# The tangent space of a matrix product state: DMRG, TDVP and linear response

A matrix product state (MPS) on $N\ge2$ sites with $d$ states each is

$$|\psi\rangle=\sum_{s_1,\dots,s_N}M_1^{s_1}\cdots M_N^{s_N}\,|s_1\dots s_N\rangle ,$$

with complex $D_{k-1}\times D_k$ matrices $M_k^{s}$ and $D_0=D_N=1$. A spatial orbital taken as a site has $d=4$. Jordan–Wigner strings carry the fermionic signs into the Hamiltonian $H$, which is Hermitian and independent of time.

We assume **full rank**: the Schmidt rank across bond $k$, between sites $k$ and $k+1$, equals $D_k$. The operator $P_L(k)$ projects onto the span of that bond's left Schmidt vectors, $P_R(k+1)$ onto the span of its right ones, and $P_L(0)=P_R(N+1)=1$.

## Problem 1. The projector

The tangent space $T$ is the complex span of the derivatives of $\psi$ with respect to all matrix entries. Find its orthogonal projector and its dimension.

**Solution.** At full rank, the matrix products on either side of a bond span its Schmidt spaces. Varying $M_k$ alone therefore sweeps out the range of

$$\Pi_k=P_L(k-1)\otimes 1\otimes P_R(k+1).$$

> **Predict:** is $\sum_k\Pi_k$ a projector?

It is not, because the ranges overlap. Each left Schmidt vector of bond $k$ is built from those of bond $k-1$ and the states of site $k$, and likewise from the right. The range of

$$Q_k=P_L(k)\otimes P_R(k+1)$$

thus lies in the ranges of both $\Pi_k$ and $\Pi_{k+1}$. Hence

$$\Delta_k=\Pi_k-Q_k=\big[P_L(k-1)\otimes1-P_L(k)\big]\otimes P_R(k+1)$$

is a projector of rank $(dD_{k-1}-D_k)D_k$.

The ranges of $\Delta_1,\dots,\Delta_{N-1},\Pi_N$ span $T$, since each removed part $Q_k$ reappears in $\Pi_{k+1}$. They are mutually orthogonal: for $j>k$, vectors in the range of $\Pi_j$ are built on the left Schmidt space of bond $k$, which $\Delta_k$ annihilates. Adding projectors and ranks gives

$$P_T=\sum_{k=1}^{N}\Pi_k-\sum_{k=1}^{N-1}Q_k,\qquad \dim T=\sum_{k=1}^{N}dD_{k-1}D_k-\sum_{k=1}^{N-1}D_k^2. \tag{1}$$

This complex dimension includes the direction of $\psi$ itself, because $\Pi_k\psi=Q_k\psi=P_T\psi=\psi$. For ten orbitals with $D_k=\min(4^k,4^{10-k},D)$ and $D$ = 16, it is 4864, in a Fock space of dimension $4^{10}$.

## Problem 2. Where DMRG stops

A step of the one-site density matrix renormalisation group (DMRG) replaces $\psi$ by the normalised lowest eigenvector of $\Pi_kH\Pi_k$ within the range of $\Pi_k$. Show that the energy converges, and characterise a full-rank state that no step changes.

**Solution.** The old state lies in the range of $\Pi_k$, so a step cannot raise the energy $E$. Since $E$ is bounded below by the lowest eigenvalue of $H$, the sequence of energies converges.

At a fixed point, $\Pi_k(H-E)\psi=0$ for every $k$.

> **Predict:** do the subtracted terms in (1) impose further conditions?

They do not, because $Q_k=Q_k\Pi_k$. Therefore

$$P_T(H-E)\psi=0. \tag{2}$$

The residual $r=(H-E)\psi$ is orthogonal to $T$. It vanishes if and only if $\psi$ is an eigenstate.

## Problem 3. What TDVP conserves

The time-dependent variational principle (TDVP) selects the velocity $\dot\psi\in T$ that minimises $\|i\hbar\dot\psi-H\psi\|$. Find the equation of motion and show that norm and energy are conserved.

**Solution.** The closest vector in a subspace is the orthogonal projection, so

$$i\hbar\dot\psi=P_TH\psi. \tag{3}$$

With $P_T\psi=\psi$ and $P_T^\dagger=P_T$,

$$\frac{d}{dt}\langle\psi|\psi\rangle=\frac2\hbar\,\mathrm{Im}\langle\psi|H|\psi\rangle=0,\qquad \frac{d}{dt}\langle\psi|H|\psi\rangle=\frac2\hbar\,\mathrm{Im}\langle\psi|HP_TH|\psi\rangle=0.$$

The one-site algorithm takes the terms of (1) in the order $\Pi_1,Q_1,\Pi_2,\dots,\Pi_N$. Each projector $P$ is built from the current state and held fixed for a step $\delta t$.

> **Predict:** does a finite $\delta t$ spoil the conservation laws?

Each substep applies $\exp(\mp iPHP\,\delta t/\hbar)$, with the upper sign for $\Pi_k$ and the lower, backward sign for $Q_k$. This operator is unitary, preserves the range of $P$ and commutes with $PHP$. Within that range $PHP$ and $H$ have equal expectation values. Norm and energy are therefore conserved for any $\delta t$.

## Problem 4. Linear response

Linearise (3) about a normalised state $\psi_0$ that obeys (2) with energy $E$ and residual $r$.

**Solution.** Fix norm and phase by $\langle\psi_0|\psi\rangle=1$, and describe nearby MPS holomorphically by $\dim T-1$ complex coordinates:

$$\psi(z)=\psi_0+\sum_\mu z_\mu v_\mu+\tfrac12\sum_{\mu\nu}z_\mu z_\nu w_{\mu\nu}+\dots$$

Choose the $v_\mu$ orthonormal; they are orthogonal to $\psi_0$. Insert $\eta(t)e^{-iEt/\hbar}\psi(z)$ into (3) and project onto the tangent vector $\partial_\mu\psi=v_\mu+\sum_\nu z_\nu w_{\mu\nu}+\dots$ The term with $\dot\eta$ is of second order, because both $\dot\eta$ and $\langle\partial_\mu\psi|\psi\rangle$ vanish at $z=0$. To first order,

$$i\hbar\dot z_\mu=\langle\partial_\mu\psi|H-E|\psi(z)\rangle .$$

> **Predict:** where can the complex conjugate $z^*$ enter?

It enters through the bra, since the tangent space moves with the state. The constant term $\langle v_\mu|r\rangle$ vanishes by (2), leaving

$$i\hbar\dot z=Az+Bz^*,\qquad A_{\mu\nu}=\langle v_\mu|H-E|v_\nu\rangle,\qquad B_{\mu\nu}=\langle w_{\mu\nu}|r\rangle .$$

For a mode of real frequency, put $z=Xe^{-i\omega t}+Y^*e^{i\omega t}$ and compare the two exponentials:

$$\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\hbar\omega\begin{pmatrix}X\\-Y\end{pmatrix}. \tag{4}$$

This is the random-phase approximation (RPA). Dropping $B$ gives the Tamm–Dancoff approximation (TDA), $AX=\hbar\omega X$. If $\psi_0$ is an eigenstate, then $r=0$, so $B=0$ and the two coincide.

The derivation used a holomorphic family with a stationary point. It therefore also covers the determinants $\exp(\sum_{bi}z_{bi}\hat a_b^\dagger\hat a_i)|\Phi\rangle$ around a Hartree–Fock state $\Phi$, with $i$ occupied and $b$ virtual. There the $v_\mu$ are single and the $w_{\mu\nu}$ double excitations. TDA becomes configuration interaction singles (CIS), and (4) becomes linearised time-dependent Hartree–Fock theory (TDHF).

## Problem 5. A nonzero residual

Take two two-level sites with $H=\varepsilon(n_1+n_2)+V\sigma^x_1\sigma^x_2$. Here $n=|1\rangle\langle1|$, $\sigma^x$ exchanges $|0\rangle$ and $|1\rangle$, and $0<V<\varepsilon/2$. Find the response about $|00\rangle$ for $D_1=1$.

**Solution.** The family is $(|0\rangle+z_1|1\rangle)\otimes(|0\rangle+z_2|1\rangle)$, so $v_1=|10\rangle$, $v_2=|01\rangle$ and $w_{12}=|11\rangle$. We have $E=0$ and $r=V|11\rangle$, which satisfies (2). Then

$$A=\begin{pmatrix}\varepsilon&V\\V&\varepsilon\end{pmatrix},\qquad B=\begin{pmatrix}0&V\\V&0\end{pmatrix}.$$

> **Predict:** does $B$ raise or lower the frequencies?

The combinations $z_1\pm z_2$ decouple. TDA gives $\hbar\omega=\varepsilon\pm V$, and RPA gives $\hbar\omega=\sqrt{(\varepsilon\pm V)^2-V^2}$. Both frequencies are lowered.

## Problem 6. A model of ionised H₁₀

Treat H₁₀ as five H₂ units in a row, with one orthonormal orbital per atom. The hopping is $-\beta$ within a unit and $-\beta'$ between adjacent atoms of neighbouring units, and the on-site repulsion is $U$. The assumed parameters are $\beta$ = 4 eV, $\beta'$ = 1 eV and $U$ = 8 eV; all results below belong to this model.

Keep two states per unit: the neutral ground state $|0\rangle$, and the cation $|1\rangle$ with one spin-down electron in the bonding orbital. Project the Hamiltonian onto their products, so that $N=5$ and $d=2$.

**Solution.** Let $g$ and $u$ be the bonding and antibonding orbitals. In the basis $g^2,u^2$, the Hamiltonian of a unit is

$$\begin{pmatrix}U/2-2\beta&U/2\\U/2&U/2+2\beta\end{pmatrix}.$$

Its lower eigenvalue is negative, while the remaining two-electron states lie at $0$ and $U$. Thus

$$|0\rangle=\cos\theta\,|g^2\rangle-\sin\theta\,|u^2\rangle,\qquad \tan2\theta=\frac{U}{4\beta},\qquad 0\le\theta<\frac\pi4 .$$

> **Predict:** does this correlation speed the hole up or slow it down?

Removing a spin-up electron from either atom leads from $|0\rangle$ to $|1\rangle$ with amplitude $\cos\theta/\sqrt2$, because the $u^2$ part leaves a $u$ electron behind. A hop needs one such factor from each unit, so correlation slows the hole.

The projected Hamiltonian conserves the number of holes. Let $|h_k\rangle$ have a single hole, on unit $k$. Dropping a constant and choosing phases that make the hopping negative gives

$$H=-\tau\sum_{k=1}^{4}\big(|h_{k+1}\rangle\langle h_k|+|h_k\rangle\langle h_{k+1}|\big),\qquad \tau=\tfrac12\beta'\cos^2\theta .$$

Here $\cos^2\theta$ = 0.947 and $\tau$ = 0.474 eV.

## Problem 7. The bond dimension needed for migration

Sudden removal of a spin-up electron from orbital $g$ of the first unit turns the neutral chain into $|h_1\rangle$. Compare TDVP with all inner bond dimensions equal to 1 and to 2.

**Solution.** With $D_k=1$, the tangent space is spanned by $|h_1\rangle$ and the states that differ from it on one unit. Those have zero or two holes.

> **Predict:** how fast does the hole leave?

It stays. The vector $H|h_1\rangle=-\tau|h_2\rangle$ is orthogonal to $T$, so (3) gives $\dot\psi=0$, although norm and energy are conserved.

Now take $\psi=\sum_kc_k|h_k\rangle$ with $c_1c_5\ne0$. At each bond the hole is either on the left or on the right, so the Schmidt rank is 2, and (1) gives $\dim T$ = 16. Every Schmidt space contains the hole-free state of its block. Hence $|h_k\rangle$ lies in the range of $\Pi_k$, and $T$ contains all five one-hole states. It follows that $P_TH\psi=H\psi$: with $D_k=2$, TDVP reproduces the model's Schrödinger equation.

## Problem 8. Response frequencies and arrival time

Find the one-hole response frequencies about the lowest cation state, and the time at which the hole population on the last unit first peaks.

**Solution.** The one-hole eigenstates $\phi_n$ have amplitudes and energies

$$\phi_n(k)=\frac1{\sqrt3}\sin\frac{n\pi k}{6},\qquad E_n=-2\tau\cos\frac{n\pi}{6},\qquad n=1,\dots,5 .$$

The lowest, $\phi_1$, has full rank for $D_k=2$ and satisfies (2).

> **Predict:** do TDA and RPA differ here?

They agree, because $r=0$. Choosing $\phi_2,\dots,\phi_5$ among the $v_\mu$ gives $\hbar\omega_n=E_n-E_1$:

| $n$ | $\hbar\omega_n/\tau$ | $\hbar\omega_n$ (eV) |
|---|---|---|
| 2 | $\sqrt3-1$ | 0.347 |
| 3 | $\sqrt3$ | 0.820 |
| 4 | $\sqrt3+1$ | 1.29 |
| 5 | $2\sqrt3$ | 1.64 |

By Problem 7, equation (3) is linear on these states, so the same frequencies govern motion of finite amplitude. Starting from $|h_1\rangle$, with $\omega_1=0$,

$$c_k(t)=e^{-iE_1t/\hbar}\sum_{n=1}^{5}\phi_n(k)\,\phi_n(1)\,e^{-i\omega_nt}.$$

With $x=\tau t/\hbar$, the end amplitudes are

$$c_1=\tfrac13+\tfrac12\cos x+\tfrac16\cos\sqrt3x,\qquad c_5=\tfrac13-\tfrac12\cos x+\tfrac16\cos\sqrt3x .$$

Both are analytic and not identically zero, so $c_1c_5$ vanishes at isolated times, $t=0$ among them. Between these times the state has full rank and solves (3); we extend the solution through them by continuity.

The population $|c_5|^2$ first peaks at the first positive root of $\sqrt3\sin x=\sin\sqrt3x$, which is $x$ = 3.38. The arrival time $\hbar x/\tau$ is 4.70 fs, and the last H₂ unit then carries a fraction 0.942 of the hole. With $U=0$ the same peak comes at 4.45 fs, so correlation within the units lengthens the migration time by the factor $1/\cos^2\theta$ = 1.06.

Squaring the end amplitudes gives the hole populations of the first and last units, plotted against time for $D_k=2$ with $\beta$ = 4 eV, $\beta'$ = 1 eV and $U$ = 8 eV. The hole leaves the first unit, crosses the inner ones and gathers on the last at the marked time of 4.70 fs, whereas with $D_k=1$ it would never leave. The curve for $U=0$ reaches the same height slightly earlier, because correlation changes only the time scale $\hbar/\tau$.

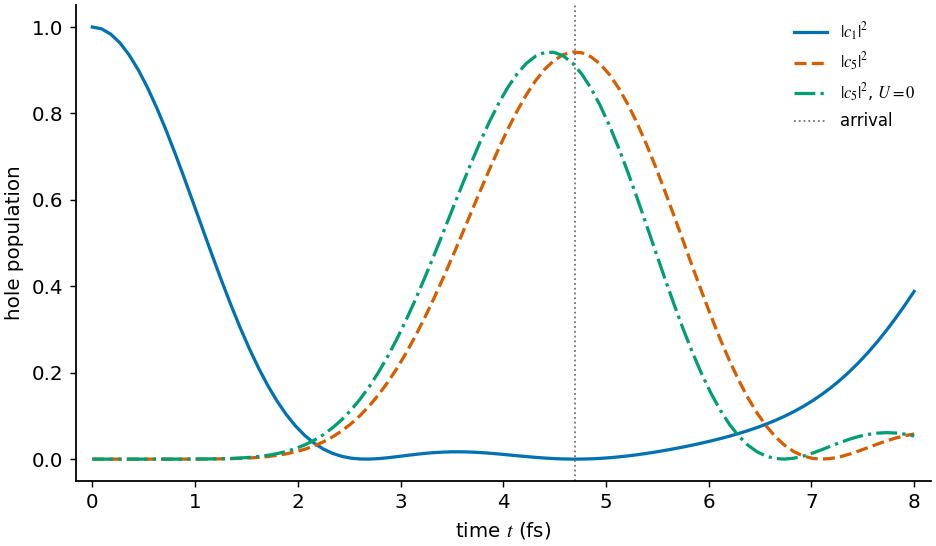

